# Corner sums for a blurred U-shaped trace

**What is being summed.** Let $\chi=1$ inside a simple, bounded rectilinear polygon and $0$ outside. Let the kernel $h$ be absolutely integrable, and define
$$Q(x,y)=\int_{-\infty}^{x}\!\int_{-\infty}^{y}h(u,v)\,dv\,du .$$
Then, with vertices $(x_i,y_i)$ and signs $s_i=\pm1$,
$$g=h*\chi=\sum_i s_i\,Q(x-x_i,\,y-y_i).$$

**Why only vertices survive.** $\partial_y\chi$ is a delta line on each horizontal edge, positive if the interior lies above and negative if below. Applying $\partial_x$ leaves that sign at the left end and its opposite at the right. Since $\chi$ vanishes far left and far below, integrating back gives $\chi=\sum_i s_i\,\theta(x-x_i)\theta(y-y_i)$, with $\theta$ the unit step. Convolving each term, with $u=x-x'$ and $v=y-y'$, gives $Q$.

**Which sign?** The ends of a horizontal edge have opposite signs. Exchanging the derivatives shows the same for vertical edges, so signs alternate around the boundary.

**What the cost counts.** With a fixed cost per table lookup, the cost per image point is proportional to the number of vertices. Enlarging the polygon at fixed vertex number leaves it unchanged.

## Problem

A U-shaped metal trace has vertices, in order,
$$(-b,0),(b,0),(b,H),(a,H),(a,t),(-a,t),(-a,H),(-b,H),$$
with $a=10$ nm, $b=30$ nm, $t=20$ nm and $H=80$ nm. The EUV blur is modelled as a normalised circular Gaussian of standard deviation $\sigma=10$ nm. The signal is $S=Ag+B$, with unknown exposure scale $A$ and uniform background $B$.

These readings, in arbitrary units, are made up for the exercise:

| Point | $(x,y)$ in nm | $S$ |
|---|---|---|
| 1, slot | $(0,\ 50)$ | 75.4 |
| 2, leg | $(20,\ 50)$ | 148.2 |
| 3, bar | $(0,\ 10)$ | 158.7 |

Their errors are independent, with zero mean and standard deviation $s=0.8$. Infer $A$ and $B$ from points 1 and 2, and test them at point 3.

## Solution

**The table factorises here.** For this Gaussian,
$$Q(x,y)=\Phi(x/\sigma)\,\Phi(y/\sigma),\qquad \Phi(z)=\tfrac12\left[1+\operatorname{erf}(z/\sqrt2)\right].$$
The first vertex has sign $+$. The eight terms give $g_1=0.3151$, $g_2=0.6833$ and $g_3=0.7308$.

**Inversion.** With $D=g_2-g_1\neq0$, the solution is unique:
$$A=\frac{S_2-S_1}{D},\qquad B=\frac{g_2S_1-g_1S_2}{D}.$$

**Errors.** Both formulas are linear in the readings, so for exactly known $g_i$
$$\sigma_A=\frac{\sqrt2\,s}{D},\quad \sigma_B=\frac{s\sqrt{g_1^2+g_2^2}}{D},\quad \operatorname{cov}(A,B)=-\frac{s^2(g_1+g_2)}{D^2}.$$
Hence $A=197.7\pm3.1$ and $B=13.1\pm1.6$.

**Do not drop the covariance.** The prediction $P_3=Ag_3+B$ has variance
$$\sigma_P^2=g_3^2\sigma_A^2+\sigma_B^2+2g_3\operatorname{cov}(A,B).$$
This gives $P_3=157.6\pm0.9$; without the covariance the stated error would be 2.8.

**The check.** Reading 3 is independent of $P_3$, so their difference has standard deviation $\sqrt{\sigma_P^2+s^2}=1.2$. The difference found, $S_3-P_3=1.1$, lies within it: the third reading is consistent with the inferred $A$ and $B$.

The signal $S=Ag+B$ is plotted against $x$ for the inferred $A$ and $B$, across the slot and legs at $y=50$ nm and along the bar at $y=10$ nm, with $\sigma=10$ nm. The first curve dips in the slot between the two legs and passes through readings 1 and 2 by construction. Reading 3, which was not used to find $A$ and $B$, lies close to the bar curve.

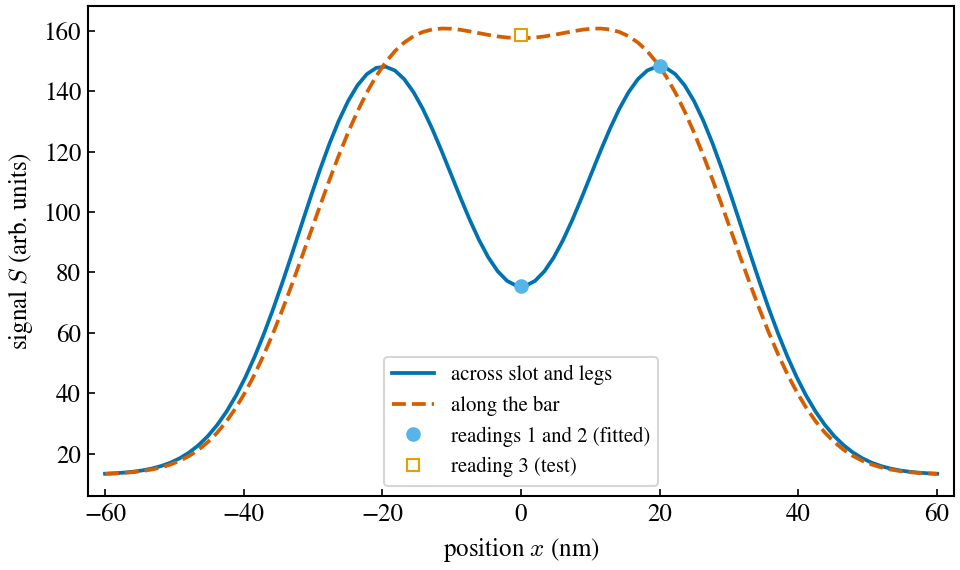

